\section{Electron number distribution and domain natural orbitals of a determinant}

\subsection{Premises and definitions}

A state with a definite total number of electrons need not have a definite number of them in a part of space. We derive the probability distribution of that number, and its connection with the Fermi hole, from three premises.

First, the state of the $N\ge 2$ electrons is a single Slater determinant,
\begin{equation}
\Psi(x_1,\dots,x_N)=\frac{1}{\sqrt{N!}}\sum_{P}\operatorname{sgn}(P)\prod_{j=1}^{N}\phi_{P(j)}(x_j),
\label{eq:slater}
\end{equation}
where $P$ runs over the permutations of $1,\dots,N$. The spin orbitals $\phi_i$ are orthonormal and may be complex. The coordinate $x=(\mathbf r,\sigma)$ comprises position and spin, and $\int dx$ includes the sum over spin. The indices $i$ and $j$ run from $1$ to $N$, so that a sum over orbitals is a sum over \emph{spin} orbitals unless stated otherwise.

Second, the domain $A$ is a fixed measurable region of space. Its indicator function $\theta_A(\mathbf r)$ equals $1$ inside $A$ and $0$ outside, and does not depend on spin. The rest of space is the domain $B$, with $\theta_B=1-\theta_A$. We write $\int_A dx$ for $\int dx\,\theta_A(\mathbf r)$.

Third, $|\Psi|^2$ is the probability density of the electron coordinates (Born's rule). The general results below hold under these three premises, whichever Hamiltonian supplied the orbitals and whichever rule fixed the boundary of $A$.

In a given configuration the number of electrons in $A$ is $n_A=\sum_j\theta_A(\mathbf r_j)$. The event $n_A=n$ consists of $\binom Nn$ disjoint cases, one for each choice of the $n$ coordinates that lie in $A$. Since $|\Psi|^2$ is symmetric in the coordinates, these cases have equal probability, and the \emph{electron number distribution} is
\begin{equation}
p(n)=\binom Nn\int_A dx_1\cdots\int_A dx_n\int_B dx_{n+1}\cdots\int_B dx_N\,|\Psi|^2 .
\label{eq:pn}
\end{equation}
We shall express it through the \emph{domain overlap matrix} $\mathbf S(A)$, the $N\times N$ matrix with elements
\begin{equation}
S_{ij}(A)=\int_A\phi_i^*(x)\,\phi_j(x)\,dx .
\label{eq:S}
\end{equation}
Orthonormality over the whole of space gives $\mathbf S(A)+\mathbf S(B)=\mathbf 1$.

\subsection{The generating function}

The $N+1$ probabilities are the coefficients of the polynomial
\begin{equation}
G(t)=\sum_{n=0}^{N}p(n)\,t^n=\bigl\langle t^{\,n_A}\bigr\rangle ,
\label{eq:Gdef}
\end{equation}
where the brackets denote the average with weight $|\Psi|^2$. Each electron contributes to $t^{n_A}$ a factor $t$ if it is in $A$ and a factor $1$ if it is in $B$. Therefore
\begin{equation}
t^{\,n_A}=\prod_{j=1}^{N}w(\mathbf r_j),\qquad w(\mathbf r)=1+(t-1)\,\theta_A(\mathbf r).
\label{eq:w}
\end{equation}
The restricted integrations of Eq.~\eqref{eq:pn} have thus been replaced by the unrestricted average of a product of one-electron functions.

To evaluate this average, define $M_{ij}=\int\phi_i^*\,w\,\phi_j\,dx$ and insert Eq.~\eqref{eq:slater} for both $\Psi^*$ and $\Psi$. Each term of the double sum over permutations factorizes into $N$ one-electron integrals:
\begin{equation}
\Bigl\langle\prod_j w(\mathbf r_j)\Bigr\rangle
=\frac{1}{N!}\sum_{P,Q}\operatorname{sgn}(P)\operatorname{sgn}(Q)\prod_j M_{P(j),Q(j)} .
\label{eq:double}
\end{equation}
Relabel the factors by $i=P(j)$ and put $R=QP^{-1}$. The product becomes $\prod_i M_{i,R(i)}$, and the two signs combine into $\operatorname{sgn}(R)$. At fixed $P$, the permutation $R$ runs once through all permutations as $Q$ does. The sum over $Q$ is therefore the same for each of the $N!$ choices of $P$, which cancels the prefactor:
\begin{equation}
\Bigl\langle\prod_j w(\mathbf r_j)\Bigr\rangle
=\sum_R\operatorname{sgn}(R)\prod_i M_{i,R(i)}=\det\mathbf M .
\label{eq:lemma}
\end{equation}
For the function $w$ of Eq.~\eqref{eq:w}, the matrix elements are $M_{ij}=\delta_{ij}+(t-1)S_{ij}(A)$. Hence
\begin{equation}
G(t)=\det\bigl[\mathbf 1+(t-1)\,\mathbf S(A)\bigr]
=\det\bigl[\mathbf S(B)+t\,\mathbf S(A)\bigr].
\label{eq:Gdet}
\end{equation}
At $t=1$ this gives the normalization $\sum_n p(n)=1$. The constant term is $p(0)=\det\mathbf S(B)$, and the coefficient of $t^N$ is $p(N)=\det\mathbf S(A)$.

\subsection{Domain natural orbitals}

By Eq.~\eqref{eq:S}, $\mathbf S(A)$ is Hermitian. For any column vector $\mathbf v$ of unit length,
\begin{equation}
\mathbf v^\dagger\mathbf S(A)\,\mathbf v=\int_A\Bigl|\sum_i v_i\,\phi_i(x)\Bigr|^2dx .
\label{eq:quadform}
\end{equation}
The right side is the part of the norm of a normalized orbital that lies in $A$, so it is between $0$ and $1$. The spectral theorem then supplies a unitary matrix $\mathbf U$ such that
\begin{equation}
\mathbf U^\dagger\mathbf S(A)\,\mathbf U=\operatorname{diag}(l_1,\dots,l_N),\qquad 0\le l_i\le 1 .
\label{eq:diag}
\end{equation}
The \emph{domain natural orbitals} are defined by $\chi_i=\sum_j\phi_j\,U_{ji}$. Their determinant is $\Psi\det\mathbf U$, and $|\det\mathbf U|=1$, so they describe the same state. Equation~\eqref{eq:diag} and $\mathbf S(B)=\mathbf 1-\mathbf S(A)$ give
\begin{equation}
\int_A\chi_i^*\chi_j\,dx=l_i\,\delta_{ij},\qquad
\int_B\chi_i^*\chi_j\,dx=(1-l_i)\,\delta_{ij}.
\label{eq:orth}
\end{equation}
These orbitals are orthogonal over each domain separately, and $l_i$ is the fraction of $\chi_i$ that lies in $A$. A unitary mixing of the original occupied orbitals subjects $\mathbf S(A)$ to a similarity transformation. The eigenvalues $l_i$ are therefore properties of the state and the domain, independent of the orbitals in which the state was first written.

The determinant in Eq.~\eqref{eq:Gdet} is likewise unchanged by a similarity transformation. Applying $\mathbf U$ makes its matrix diagonal, and we obtain the central result
\begin{equation}
\sum_{n=0}^{N}p(n)\,t^n=\det\bigl[\mathbf 1+(t-1)\,\mathbf S(A)\bigr]
=\prod_{i=1}^{N}\bigl(1-l_i+t\,l_i\bigr).
\label{eq:main}
\end{equation}
To collect the coefficient of $t^n$, choose the term $t\,l_i$ from $n$ of the factors and the term $1-l_i$ from the others. With $K$ the set of chosen indices,
\begin{equation}
p(n)=\sum_{|K|=n}\;\prod_{i\in K}l_i\prod_{j\notin K}(1-l_j).
\label{eq:subsets}
\end{equation}
The factor $1-l_i+t\,l_i$ is the generating function of a variable that equals $1$ with probability $l_i$ and $0$ otherwise. Generating functions of independent variables multiply when the variables are added. The number $n_A$ is thus distributed as the number of successes in $N$ independent trials, one for each domain natural orbital, with success probabilities $l_i$.

The same structure can be read from the wave function. Split each natural orbital at the boundary:
\begin{equation}
\chi_i=\sqrt{l_i}\;\chi_i^A+\sqrt{1-l_i}\;\chi_i^B,\qquad
\chi_i^A=\frac{\theta_A\chi_i}{\sqrt{l_i}},\quad
\chi_i^B=\frac{\theta_B\chi_i}{\sqrt{1-l_i}} .
\label{eq:split}
\end{equation}
If $l_i$ is $0$ or $1$, the piece with vanishing coefficient is omitted. The pieces within one domain are orthonormal by Eq.~\eqref{eq:orth}, and pieces in different domains are orthogonal because their product vanishes. A determinant is linear in each of its orbitals, so up to a phase
\begin{equation}
\Psi=\sum_K\;\prod_{i\in K}\sqrt{l_i}\prod_{j\notin K}\sqrt{1-l_j}\;\;\Phi_K ,
\label{eq:expansion}
\end{equation}
where $\Phi_K$ is the normalized determinant with $\chi_i^A$ in position $i$ for $i\in K$ and $\chi_i^B$ there otherwise. The $\Phi_K$ are orthonormal, and $\Phi_K$ has the definite number $|K|$ of electrons in $A$. Each term of Eq.~\eqref{eq:subsets} is the squared coefficient of one of these determinants.

Two consequences follow from the product form. Suppose that $m_1$ eigenvalues equal $1$ and that $m$ eigenvalues in all are nonzero, so that $m$ is the rank of $\mathbf S(A)$. A set $K$ has nonzero weight when it contains every index with $l_i=1$ and no index with $l_i=0$. Hence $p(n)$ is positive for $m_1\le n\le m$ and zero outside this range.

Furthermore, each nonzero eigenvalue gives $G$ a zero at
\begin{equation}
t_i=-\frac{1-l_i}{l_i},\qquad\text{so that}\qquad l_i=\frac{1}{1-t_i}.
\label{eq:zeros}
\end{equation}
The $m$ zeros are real and nonpositive. They return the $m$ nonzero eigenvalues, so the distribution and the spectrum of $\mathbf S(A)$ determine each other. A distribution whose generating polynomial has a nonreal zero cannot belong to a single determinant.

\subsection{Mean and variance}

Put $t=e^z$. Differentiating $\ln\langle e^{z n_A}\rangle$ once and twice at $z=0$ gives the mean and the variance of $n_A$. By Eq.~\eqref{eq:main} the logarithm is a sum over natural orbitals, and its derivatives are
\begin{equation}
\frac{d\ln G}{dz}=\sum_i\frac{l_i\,e^z}{1-l_i+l_i e^z},\qquad
\frac{d^2\ln G}{dz^2}=\sum_i\frac{l_i(1-l_i)\,e^z}{(1-l_i+l_i e^z)^2}.
\label{eq:derivs}
\end{equation}
At $z=0$ the denominators equal $1$. The population $N_A$ of the domain and its variance are therefore
\begin{equation}
N_A=\langle n_A\rangle=\sum_i l_i,\qquad
\operatorname{var}(n_A)=\sum_i l_i(1-l_i).
\label{eq:moments}
\end{equation}
Every term of the variance is nonnegative. The number in $A$ is sharp if and only if each $l_i$ is $0$ or $1$, that is, if each natural orbital lies wholly in one of the two domains.

\subsection{The domain-averaged Fermi hole}

We define the one- and two-electron density matrices with traces $N$ and $N(N-1)$:
\begin{equation}
\begin{aligned}
\gamma(x,x')&=N\int\Psi(x,x_2,\dots)\,\Psi^*(x',x_2,\dots)\,dx_2\cdots dx_N,\\
\Gamma(x,y;x',y')&=N(N-1)\int\Psi(x,y,x_3,\dots)\,\Psi^*(x',y',x_3,\dots)\,dx_3\cdots dx_N .
\end{aligned}
\label{eq:rdm}
\end{equation}
Expand the determinant by Laplace's rule in its first coordinate, or in its first two. The complementary minors are determinants of different subsets of the orthonormal orbitals. They are mutually orthogonal, with squared norms $(N-1)!$ and $(N-2)!$ respectively, so the cross terms drop out and the numerical factors cancel. With $D_{ij}(x,y)=\phi_i(x)\phi_j(y)-\phi_j(x)\phi_i(y)$, what remains is
\begin{equation}
\begin{aligned}
\gamma(x,x')&=\sum_i\phi_i(x)\,\phi_i^*(x'),\\
\Gamma(x,y;x',y')&=\sum_{i<j}D_{ij}(x,y)\,D_{ij}^*(x',y')\\
&=\gamma(x,x')\,\gamma(y,y')-\gamma(x,y')\,\gamma(y,x').
\end{aligned}
\label{eq:wick}
\end{equation}
In the last step the sum was extended to all $i$ and $j$ with a factor $1/2$, which is allowed because $D_{ii}=0$ and $D_{ji}=-D_{ij}$. The diagonal elements are the density $\rho(x)=\gamma(x,x)$ and the pair density $\rho_2(x,y)=\rho(x)\rho(y)-|\gamma(x,y)|^2$.

Given an electron at a point $y$ with $\rho(y)>0$, the density of the other electrons is $\rho_2(x,y)/\rho(y)$. The \emph{Fermi hole}, which we count as positive, is the amount by which this falls short of $\rho(x)$:
\begin{equation}
h(x|y)=\rho(x)-\frac{\rho_2(x,y)}{\rho(y)}=\frac{|\gamma(x,y)|^2}{\rho(y)} .
\label{eq:hole}
\end{equation}
Orthonormality gives $\int|\gamma(x,y)|^2dx=\rho(y)$, so the hole contains one electron. The \emph{domain-averaged Fermi hole} is $\int_A\rho(y)\,h(x|y)\,dy$. In this convention it is not divided by the population, and its integral over $x$ is $N_A$. It is the diagonal of the kernel
\begin{equation}
g_A(x,x')=N_A\,\gamma(x,x')-\int_A\Gamma(x,y;x',y)\,dy ,
\label{eq:gdef}
\end{equation}
whose eigenvalues are called the occupations of the hole.

Insert Eq.~\eqref{eq:wick}. The first term of $\Gamma$ integrates to $N_A\gamma(x,x')$ and cancels the first term of Eq.~\eqref{eq:gdef}. The exchange term leaves
\begin{equation}
\begin{aligned}
g_A(x,x')&=\int_A\gamma(x,y)\,\gamma(y,x')\,dy
=\sum_{i,j}\phi_i(x)\,S_{ij}(A)\,\phi_j^*(x')\\
&=\sum_i l_i\,\chi_i(x)\,\chi_i^*(x'),
\end{aligned}
\label{eq:gspec}
\end{equation}
where the last form follows from Eq.~\eqref{eq:diag} and the definition of $\chi_i$. Since the $\chi_i$ are orthonormal,
\begin{equation}
\int g_A(x,x')\,\chi_i(x')\,dx'=l_i\,\chi_i(x),
\label{eq:geig}
\end{equation}
and the kernel annihilates every function orthogonal to the occupied orbitals. The domain natural orbitals are thus the eigenfunctions of the domain-averaged Fermi hole, and its occupations are the same numbers $l_i$ that factorize the number distribution.

\subsection{The delocalization index}

For a domain $C$ disjoint from $A$, the \emph{delocalization index} is defined by
\begin{equation}
\delta(A,C)=2\int_C dx\int_A dy\,\bigl[\rho(x)\rho(y)-\rho_2(x,y)\bigr].
\label{eq:deltadef}
\end{equation}
One electron cannot lie in both domains, so the product $n_An_C$ consists of terms with two different electrons, and its average is the integral of $\rho_2$ over $A$ and $C$. The integral of $\rho(x)\rho(y)$ is the product of the two populations. Hence $\delta(A,C)=-2\operatorname{cov}(n_A,n_C)$. On the other hand, the integrand equals $|\gamma(x,y)|^2$, and its integral over $y$ in $A$ is $g_A(x,x)$. Equation~\eqref{eq:gspec} then gives
\begin{equation}
\delta(A,C)=2\int_C g_A(x,x)\,dx=2\sum_i l_i\int_C|\chi_i|^2dx .
\label{eq:deltaC}
\end{equation}
The index is twice the part of the hole of $A$ that lies in $C$, and it is additive when $C$ is subdivided.

When two domains fill space, $C=B$, and the last integral is $1-l_i$ by Eq.~\eqref{eq:orth}. Thus
\begin{equation}
\delta(A,B)=2\sum_i l_i(1-l_i)=2\operatorname{var}(n_A).
\label{eq:delta}
\end{equation}
The covariance form gives the same result, because $n_B=N-n_A$ implies $\operatorname{cov}(n_A,n_B)=-\operatorname{var}(n_A)$. The part of the hole that stays in $A$ is the \emph{localization index} $\Lambda(A)$, and the two parts add up to the population:
\begin{equation}
\Lambda(A)=\int_A g_A(x,x)\,dx=\sum_i l_i^2,\qquad
N_A=\Lambda(A)+\tfrac12\,\delta(A,B).
\label{eq:sumrule}
\end{equation}
A spin orbital contributes at most $1/2$ to $\delta(A,B)$, and reaches this value at $l_i=1/2$. For $m\ge1$ nonzero eigenvalues, the Cauchy--Schwarz inequality gives $\sum_i l_i^2\ge N_A^2/m$, so that
\begin{equation}
\delta(A,B)\le 2N_A\Bigl(1-\frac{N_A}{m}\Bigr),
\label{eq:bound}
\end{equation}
with equality when the nonzero eigenvalues are all equal.

\subsection{Closed shells}

Let the determinant consist of $N/2$ orthonormal spatial orbitals $\psi_k$, each occupied with both spins. The two spin functions are orthogonal and $\theta_A$ does not act on spin. Consequently $\mathbf S(A)$ consists of two identical blocks $\mathbf s(A)$, with elements $s_{kk'}(A)=\int_A\psi_k^*\psi_{k'}\,d^3r$. Each eigenvalue $\lambda_a$ of this block, with spatial natural orbital $\xi_a$, occurs twice among the $l_i$. With $a$ running from $1$ to $N/2$, Eqs.~\eqref{eq:main}, \eqref{eq:moments} and \eqref{eq:delta} become
\begin{equation}
\begin{gathered}
G(t)=\prod_a\bigl(1-\lambda_a+t\,\lambda_a\bigr)^2,\\
N_A=2\sum_a\lambda_a,\qquad
\delta(A,B)=4\sum_a\lambda_a(1-\lambda_a).
\end{gathered}
\label{eq:closed}
\end{equation}
Summing the hole over spin gives the kernel $\sum_a\nu_a\,\xi_a(\mathbf r)\,\xi_a^*(\mathbf r')$, with occupations $\nu_a=2\lambda_a$ between $0$ and $2$. These spin-summed occupations must be halved before they are used as probabilities in the generating function. In terms of them, $\delta(A,B)=\sum_a\nu_a(2-\nu_a)$.

\subsection{Illustration: one site of a H\"uckel benzene ring}

The model has six $\pi$ electrons and six real orthonormal site orbitals $f_\mu$, with $\mu=0,\dots,5$ counted around the ring. The one-electron Hamiltonian has diagonal elements $\alpha$ and elements $\beta<0$ between neighbours; its other elements are zero. We divide space into six domains $A_\mu$ and assume, as part of the model, that each $f_\mu$ vanishes outside its own domain. The integral of $f_\mu f_{\mu'}$ over a domain is then $1$ if both orbitals belong to that domain and $0$ otherwise. All numbers below refer to the $\pi$ electrons of this model.

Substitution in the H\"uckel equations shows that the orbitals and their energies are
\begin{equation}
\psi_k=\frac{1}{\sqrt6}\sum_{\mu=0}^{5}e^{\mathrm i\pi k\mu/3}f_\mu,\qquad
\varepsilon_k=\alpha+2\beta\cos\frac{\pi k}{3},
\label{eq:huckel}
\end{equation}
with $k=0,\pm1,\pm2,3$. Because $\beta$ is negative, the three lowest levels are $k=0,\pm1$, at $\alpha+2\beta$ and $\alpha+\beta$, while the next lie at $\alpha-\beta$. The ground state is the closed-shell determinant of $\psi_{-1}$, $\psi_0$ and $\psi_1$, whatever the magnitudes of $\alpha$ and $\beta$.

Take $A=A_0$, so that $B$ comprises the other five sites. Each occupied orbital has the coefficient $1/\sqrt6$ on site $0$, and therefore
\begin{equation}
\mathbf s(A)=\frac16\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix}
=\frac12\,\mathbf u\,\mathbf u^{\mathsf T},\qquad
\mathbf u=\frac{1}{\sqrt3}\begin{pmatrix}1\\1\\1\end{pmatrix}.
\label{eq:sbenz}
\end{equation}
The vector $\mathbf u$ has the eigenvalue $\lambda_1=1/2$. The two directions orthogonal to it have $\lambda_2=\lambda_3=0$; their natural orbitals vanish on site $0$, and the four electrons that occupy them lie wholly in $B$. The natural orbital belonging to $\mathbf u$ is
\begin{equation}
\xi_1=\frac{\psi_{-1}+\psi_0+\psi_1}{\sqrt3}=\sum_\mu d_\mu f_\mu,\qquad
d_\mu=\frac{1+2\cos(\pi\mu/3)}{\sqrt{18}} .
\label{eq:xi}
\end{equation}
In the form of Eq.~\eqref{eq:split}, it is an equal mixture of the site orbital $f_0$ and the normalized orbital $(2f_1+2f_5-f_3)/3$ of the rest of the ring. Its spin-summed hole occupation is $\nu_1=1.000$.

The zero eigenvalues contribute factors of $1$ to Eq.~\eqref{eq:closed}, which reduces to
\begin{equation}
G(t)=(1-\lambda_1+t\,\lambda_1)^2=\tfrac14\,(1+t)^2 .
\label{eq:Gbenz}
\end{equation}
Its coefficients are
\begin{equation}
p(0)=0.250,\qquad p(1)=0.500,\qquad p(2)=0.250,
\label{eq:pbenz}
\end{equation}
and $p(n)=0$ for $n>2$, in agreement with the rank $m=2$ of the spin-orbital matrix. The site has the population $N_A=1.000$, the variance $0.500$ and the localization index $\Lambda(A)=0.500$. Its delocalization index with the rest of the ring is
\begin{equation}
\delta(A,B)=4\lambda_1(1-\lambda_1)=1.000.
\label{eq:dbenz}
\end{equation}
The two nonzero spin-orbital eigenvalues are equal, so this value attains the bound of Eq.~\eqref{eq:bound}.

The plot below shows the coefficients of $G(t)=(1-\lambda_1+t\,\lambda_1)^2$ as $\lambda_1$ is varied with $\lambda_2=\lambda_3=0$ held fixed; the electron number is sharp only at the ends, where $A$ is empty or holds the whole pair. For a single shared pair $p(1)=2\lambda_1(1-\lambda_1)$ equals the variance, so its curve also gives $\delta(A,B)/2$. The benzene site, marked at $\lambda_1=1/2$, lies at the maximum of this curve, $p(1)=0.500$, where the other two curves cross at $p(0)=p(2)=0.250$.

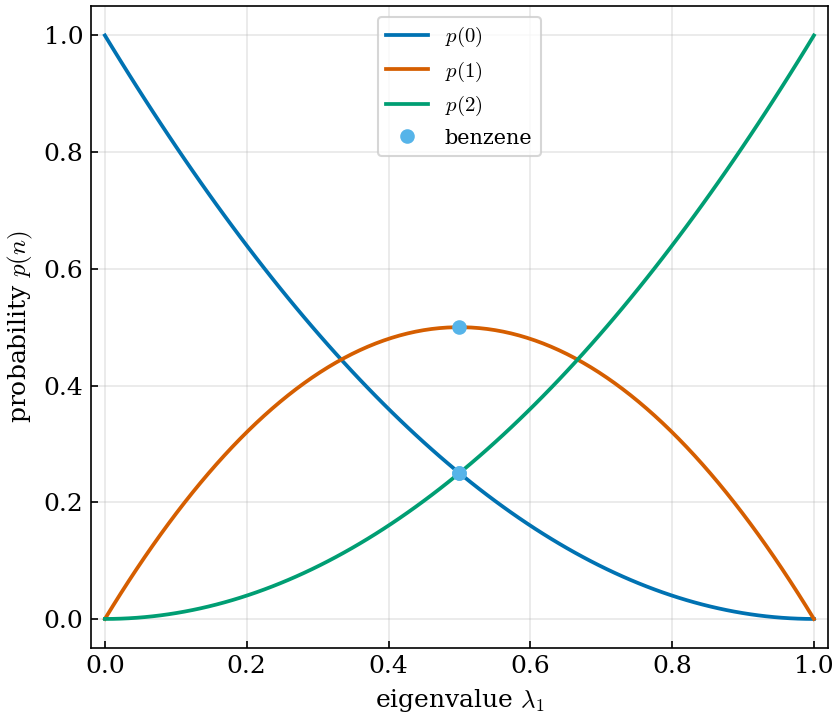

The natural orbital also resolves the index into contributions from the other sites. The part of the hole on site $\mu$ is $\nu_1d_\mu^2$, and Eq.~\eqref{eq:deltaC} gives $\delta(A_0,A_\mu)=2\nu_1d_\mu^2$ for $\mu\ne0$. The values per site are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Site $\mu$ & $d_\mu$ & $\nu_1d_\mu^2$ & $\delta(A_0,A_\mu)$\\
\hline
0 & $0.707$ & $0.500$ & --\\
1, 5 (ortho) & $0.471$ & $0.222$ & $0.444$\\
2, 4 (meta) & $0$ & $0$ & $0$\\
3 (para) & $-0.236$ & $0.056$ & $0.111$\\
\hline
\end{tabular}
\end{center}

The natural orbital has nodes on the meta sites, so the electron number on a meta site has zero covariance with that on site $0$. The two ortho sites and the para site supply the whole index,
\begin{equation}
\sum_{\mu=1}^{5}\delta(A_0,A_\mu)=2\cdot\frac49+\frac19=1.000,
\label{eq:total}
\end{equation}
which is twice the variance of the distribution in Eq.~\eqref{eq:pbenz}.